\section*{What a voltage offset does to a Fowler--Nordheim barrier}

A Fowler--Nordheim plot turns a tunnel current into a barrier height through the slope of a line. If the voltage on its axes differs from the voltage across the oxide, the slope changes and so does the barrier read from it. This guide finds the change in two ways. At each \emph{Predict}, cover the lines below and write down your answer first.

\subsection*{1. The stack and its conventions}

Take a model of a TiN gate on a SiO$_2$ film of thickness $d=6$ nm, with a second electrode, the substrate, on the other side. Let $V>0$ be the gate voltage relative to the substrate, so that electrons tunnel from the substrate to the gate. Both electrodes are treated as metals without an internal voltage drop, and the oxide holds no charge. Its field is then uniform.

Let $\Phi_g$ and $\Phi_s$ be the work functions of gate and substrate, and $\chi$ the energy from the oxide conduction edge up to the local vacuum level. Count electron energy from the substrate Fermi level. The oxide edge lies at $\Phi_s-\chi$ at the substrate and at $\Phi_g-\chi-qV$ at the gate, where $q>0$ is the elementary charge. The drop between these two energies is $qFd$, which gives
\begin{equation}
F=\frac{V-V_0}{d},\qquad V_0=\frac{\Phi_g-\Phi_s}{q}.
\label{field}
\end{equation}
Here $F$ is the magnitude of the oxide field, and $V>V_0$ is required. In the model the gate has the larger work function, with $V_0=0.5$ V.

\paragraph{Predict.} At a given $V$, does a positive $V_0$ raise or lower the field?

\paragraph{Check.} It lowers the field: part of the gate voltage is spent on reaching the flat oxide band at $V=V_0$.

\subsection*{2. From barrier to slope}

Let $\varphi=\Phi_s-\chi$ be the barrier, an energy, and $m$ the tunnelling mass in the oxide. An electron at the substrate Fermi level meets the triangular barrier $\varphi-qFx$, which ends at $x_t=\varphi/(qF)$. The Wentzel--Kramers--Brillouin exponent is
\begin{equation}
\frac{2}{\hbar}\int_0^{x_t}\sqrt{2m(\varphi-qFx)}\,dx
=\frac{2\sqrt{2m}}{\hbar}\,\frac{2\varphi^{3/2}}{3qF}=\frac{B}{F},
\end{equation}
so that
\begin{equation}
B=\frac{4\sqrt{2m}}{3\hbar q}\,\varphi^{3/2}.
\label{B}
\end{equation}
The triangle must end inside the oxide, $x_t<d$, which by \eqref{field} means $q(V-V_0)>\varphi$.

The current density is taken to follow the Fowler--Nordheim law,
\begin{equation}
J=A F^2 e^{-B/F},
\label{FN}
\end{equation}
with $A$ and $B$ independent of $F$. Image forces are left out of the barrier.

Now let an analyst overlook the offset, set $F=V/d$, and plot
\begin{equation}
y=\ln\frac{J}{V^2}\qquad\text{against}\qquad x=\frac1V .
\end{equation}
The logarithm is taken of the numerical value in fixed units. A change of units adds a constant to $y$ and leaves the slope alone. Without an offset, $y=\ln(A/d^2)-Bdx$, a straight line of slope $-Bd$. The analyst therefore equates the negative of the measured slope,
\begin{equation}
S=-\frac{dy}{dx},
\end{equation}
with $B_{\rm app}d$, and converts $B_{\rm app}$ into an apparent barrier $\varphi_{\rm app}$ by \eqref{B}, using the same $m$ and $d$. This requires $S>0$.

Two abbreviations keep the algebra short:
\begin{equation}
K=Bd,\qquad p=\frac{V-V_0}{V}=1-V_0x .
\label{short}
\end{equation}
$K$ is a voltage, and $p$ is the ratio of the oxide voltage to the gate voltage.

\paragraph{Predict.} The offset enters \eqref{FN} in two places. Which two terms should appear in $S$?

\paragraph{Check.} One comes from the exponent, $B/F$, and carries $B$. The other comes from the prefactor: $F^2$ contains $(V-V_0)^2$, while the plot divides by $V^2$, and the two no longer cancel.

\subsection*{3. First derivation: differentiate the current law}

Insert \eqref{field} into \eqref{FN} and take the logarithm:
\begin{equation}
y=\ln\frac{A}{d^2}+2\ln(V-V_0)-2\ln V-\frac{Bd}{V-V_0}.
\label{yV}
\end{equation}

\paragraph{Predict.} The horizontal axis is $1/V$, but \eqref{yV} is written in $V$. What factor converts $dy/dV$ into $dy/dx$?

\paragraph{Check.} From $V=1/x$ follows $dV/dx=-1/x^2=-V^2$. The factor is $-V^2$.

Differentiate \eqref{yV} at constant $A$, $B$, $d$ and $V_0$:
\begin{equation}
\frac{dy}{dV}=\frac{2}{V-V_0}-\frac{2}{V}+\frac{Bd}{(V-V_0)^2}.
\end{equation}
The first two terms combine over a common denominator,
\begin{equation}
\frac{2}{V-V_0}-\frac2V=\frac{2V-2(V-V_0)}{V(V-V_0)}=\frac{2V_0}{V(V-V_0)}.
\end{equation}
Multiplication by $-V^2$ gives the local slope:
\begin{equation}
\boxed{\;\frac{dy}{dx}=-\left[\frac{Bd\,V^2}{(V-V_0)^2}+\frac{2V_0V}{V-V_0}\right]\;}
\label{slope}
\end{equation}

\paragraph{Predict.} The analyst sets $B_{\rm app}=S/d$. With which power of $S/(Bd)$ does the barrier change?

\paragraph{Check.} Equation \eqref{B} solved for the barrier reads
\begin{equation}
\varphi=\left(\frac{3\hbar qB}{4\sqrt{2m}}\right)^{2/3}.
\label{inverse}
\end{equation}
Apply it once to $B_{\rm app}$ and once to $B$, and divide. The constants cancel:
\begin{equation}
\boxed{\;\frac{\varphi_{\rm app}}{\varphi}=\left(\frac{S}{Bd}\right)^{2/3}
=\left[\frac{V^2}{(V-V_0)^2}+\frac{2V_0V}{Bd\,(V-V_0)}\right]^{2/3}\;}
\label{ratio}
\end{equation}

\subsection*{4. Second derivation: join two readings}

This route starts from two points of the plot, $(x_1,y_1)$ and $(x_2,y_2)$, and finds the slope of the straight line through them.  Let $p_1$ and $p_2$ be the values of $p$ at the two voltages. By \eqref{short}, $V-V_0=p/x$, so the current law gives
\begin{equation}
y_i=\ln\frac{A}{d^2}+2\ln p_i-K\frac{x_i}{p_i},\qquad i=1,2.
\end{equation}

\paragraph{Predict.} Subtract the two exponent terms. What remains of $x_2/p_2-x_1/p_1$ after you insert $p_i=1-V_0x_i$?

\paragraph{Check.} The products $V_0x_1x_2$ cancel in the numerator:
\begin{equation}
\frac{x_2}{p_2}-\frac{x_1}{p_1}
=\frac{x_2(1-V_0x_1)-x_1(1-V_0x_2)}{p_1p_2}
=\frac{x_2-x_1}{p_1p_2}.
\label{diff}
\end{equation}

For the logarithms, take $V_0\neq0$ and use $p_2-p_1=-V_0(x_2-x_1)$:
\begin{equation}
\frac{2\ln p_2-2\ln p_1}{x_2-x_1}=-2V_0L,\qquad
L=\frac{\ln p_2-\ln p_1}{p_2-p_1}.
\label{L}
\end{equation}
The negative of the two-point slope is therefore
\begin{equation}
S_{12}=-\frac{y_2-y_1}{x_2-x_1}=\frac{K}{p_1p_2}+2V_0L .
\label{secant}
\end{equation}
This holds for any spacing of the two voltages.

\paragraph{Predict.} Let the second voltage approach the first. What does $L$ become?

\paragraph{Check.} The difference $\ln p_2-\ln p_1$ is the area under the curve $1/t$ between $t=p_1$ and $t=p_2$. Division by the width $p_2-p_1$ makes $L$ the mean height of the curve there. Because $1/t$ falls steadily for $t>0$, this mean lies between the two end heights:
\begin{equation}
\frac{1}{\max(p_1,p_2)}<L<\frac{1}{\min(p_1,p_2)}.
\label{bounds}
\end{equation}
Both bounds tend to $1/p$ when $p_1$ and $p_2$ tend to the same $p$, and $L$ is squeezed between them. Hence
\begin{equation}
S=\frac{K}{p^2}+\frac{2V_0}{p}.
\label{Sp}
\end{equation}
With $p=(V-V_0)/V$ and $K=Bd$ this is the bracket in \eqref{slope}. For $V_0=0$ every $p$ equals 1, the logarithms vanish, and $S=K$, in agreement with \eqref{Sp}.

The barrier follows from a scaling argument. At fixed $m$ and $d$, multiplying the barrier by a factor $\lambda$ multiplies $K$ by $\lambda^{3/2}$. The analyst needs the $\lambda$ that turns $K$ into $S$:
\begin{equation}
\lambda^{3/2}=\frac{S}{K}=\frac{1}{p^2}+\frac{2V_0}{Kp},
\qquad
\frac{\varphi_{\rm app}}{\varphi}=\lambda=\left(\frac SK\right)^{2/3},
\end{equation}
which is \eqref{ratio} again.

\subsection*{5. What each route assumes}

Both routes share the physical premises: the law \eqref{FN}, the triangular barrier without image force, a uniform oxide field, electrodes without a voltage drop, $V>V_0$, $q(V-V_0)>\varphi$, and $S>0$ for the conversion into a barrier. They differ in what they ask of the data and of the parameters.

\begin{itemize}
\item \textbf{Differentiation} assumes that $y$ has a derivative at the chosen voltage, and that the first derivatives of $A$, $B$, $d$ and $V_0$ with respect to $V$ vanish there. It describes one point of the curve.
\item \textbf{Two readings} assumes that $A$, $B$, $d$ and $V_0$ have the same values at both voltages. Equation \eqref{secant} needs nothing from the voltages in between. The limit \eqref{Sp} needs the same values at second voltages arbitrarily close to the first.
\end{itemize}

\paragraph{Predict.} You have currents at two well-separated voltages. Which equation describes the slope of the line through them?

\paragraph{Check.} Equation \eqref{secant}. For $V_0>0$, \eqref{bounds} places $L$ between $1/p_1$ and $1/p_2$, while $1/(p_1p_2)$ lies between $1/p_1^2$ and $1/p_2^2$. The two-point result therefore lies between the two local values of $S$.

\subsection*{6. Numbers for the model stack}

Assume a substrate barrier $\varphi=3.2$ eV and a tunnelling mass of $0.5$ electron masses. The results below belong to this model. Equation \eqref{B} gives $B=27.6$ V/nm and $K=166$ V.

\paragraph{Predict.} At $V=6$ V, will the apparent barrier be too high or too low?

\paragraph{Check.} For $V>V_0>0$ the ratio $p$ lies between 0 and 1. Then $1/p^2>1$ and $2V_0/(Kp)>0$, so $S>K$ and the apparent barrier is too high. Equations \eqref{slope} and \eqref{ratio} give:

\begin{center}
\begin{tabular}{cccc}
\hline
$V$ (V) & $F$ (V/nm) & $S$ (V) & $\varphi_{\rm app}$ (eV)\\
\hline
5 & 0.750 & 206 & 3.70\\
6 & 0.917 & 199 & 3.61\\
7 & 1.08 & 193 & 3.55\\
\hline
\end{tabular}
\end{center}

At $6$ V the barrier is overstated by $0.407$ eV, or $12.7$ percent. The line through the two outer voltages has $S_{12}=200$ V by \eqref{secant}, which corresponds to an apparent barrier of $3.62$ eV.

The two sources of error can be separated. At $6$ V the exponent contributes $1/p^2-1=0.190$ to $S/K-1$, and the prefactor contributes $2V_0/(Kp)=0.00658$. The exponent's share is the larger one here. At fixed $V$, $V_0$ and $B$ it does not depend on $d$, while the prefactor's share falls as $1/d$.

\paragraph{Predict.} Does a higher voltage remove the error?

\paragraph{Check.} As $V$ grows, $p$ rises towards 1 and both terms of $S/K$ fall. Within the formula, the limit is
\begin{equation}
\lim_{V\to\infty}\frac{S}{K}=1+\frac{2V_0}{Bd},
\end{equation}
so the prefactor's share survives. The reason is visible in $y$: the term $2\ln(1-V_0x)$ has slope $-2V_0$ at $x=0$.

For a small offset, expand \eqref{ratio} to first order in $V_0$. The bracket becomes $1+2V_0/V+2V_0/(Bd)$, and the power $2/3$ gives
\begin{equation}
\frac{\varphi_{\rm app}}{\varphi}\simeq1+\frac{4V_0}{3}\left(\frac1V+\frac1{Bd}\right).
\label{first}
\end{equation}
At $6$ V this yields $3.57$ eV, against $3.61$ eV from \eqref{ratio}.

\subsection*{7. Reverse the polarity}

Now make the gate negative by a voltage of magnitude $V$, so that electrons leave the gate. The energies of section 1 give the oxide voltage $V+V_0$ and the gate barrier
\begin{equation}
\varphi_g=\Phi_g-\chi=\varphi+qV_0 .
\end{equation}
The slope and barrier formulas of sections 3 and 4 apply with $V_0$ replaced by $-V_0$ and $\varphi$ by $\varphi_g$, also in $p$, $B$ and $K$. The same tunnelling mass is assumed.

\paragraph{Predict.} The gate barrier is the higher one. Will the uncorrected plots show this?

\paragraph{Check.} With the reversed sign, $p=(V+V_0)/V>1$ and the prefactor term is negative. Both changes lower $S/K$ below 1, and the gate barrier is understated. At $6$ V the results are:

\begin{center}
\begin{tabular}{lcc}
\hline
Injecting electrode & Barrier (eV) & Apparent barrier (eV)\\
\hline
Substrate & 3.2 & 3.61\\
Gate & 3.70 & 3.31\\
\hline
\end{tabular}
\end{center}

At $6$ V the uncorrected slopes put the two barriers in the wrong order.

The apparent substrate barrier lies above the apparent gate barrier at every positive offset shown, although the true gate barrier is the higher one, and the gap between the apparent barriers widens as $V_0$ grows. The curves show true and apparent barriers against $V_0$ for a gate voltage of magnitude 6 V in both polarities, with the substrate barrier held at 3.2 eV, the thickness at 6 nm and the tunnelling mass at 0.5 electron masses.

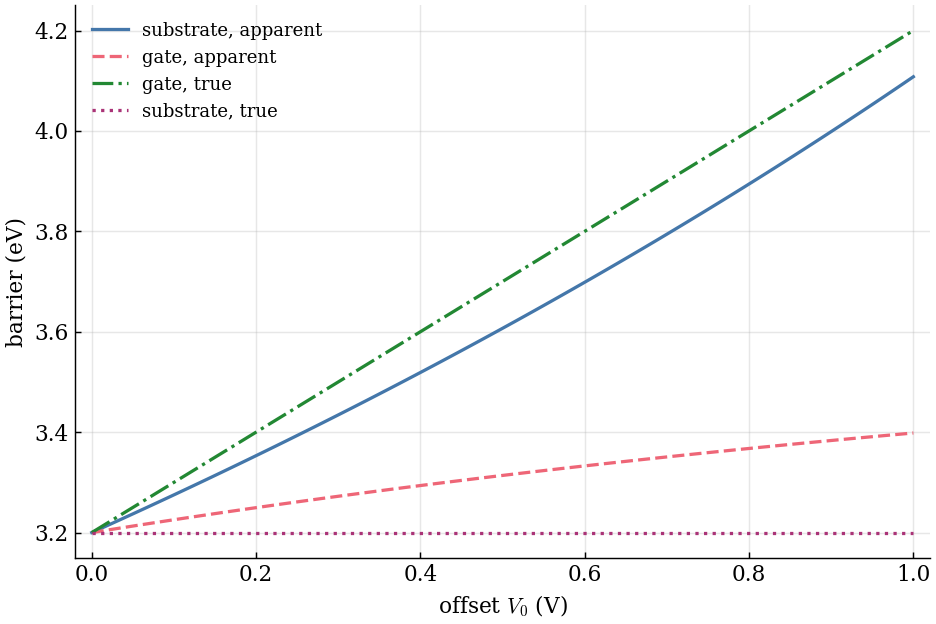

\subsection*{8. Repair the reading}

If $V_0$ is known, there are two repairs. The first changes the axes. From \eqref{field} and \eqref{FN},
\begin{equation}
\ln\frac{J}{(V-V_0)^2}=\ln\frac{A}{d^2}-\frac{Bd}{V-V_0},
\end{equation}
which is a straight line of slope $-Bd$ against $1/(V-V_0)$.

The second repairs a slope that has already been read. Multiply \eqref{Sp} by $p^2$ and solve for $K$:
\begin{equation}
Bd=p^2S-2V_0p=\frac{(V-V_0)^2}{V^2}\,S-\frac{2V_0(V-V_0)}{V}.
\label{repair}
\end{equation}

\paragraph{Practice.} For substrate injection, a made-up local slope of $-200$ V is read at $V=6$ V. Keep the offset, thickness and mass of the model, but treat the barrier as unknown. Find the barrier with and without the repair.

\paragraph{Solution.} Here $p=0.917$. Equation \eqref{repair} gives $Bd=167$ V. At fixed $m$ and $d$ the barrier scales as $(Bd)^{2/3}$, and the pair $\varphi=3.2$ eV, $K=166$ V from section 6 fixes the scale. The repaired barrier is $3.22$ eV. Without the repair, $200$ V takes the place of $Bd$, and the same scaling gives $3.62$ eV.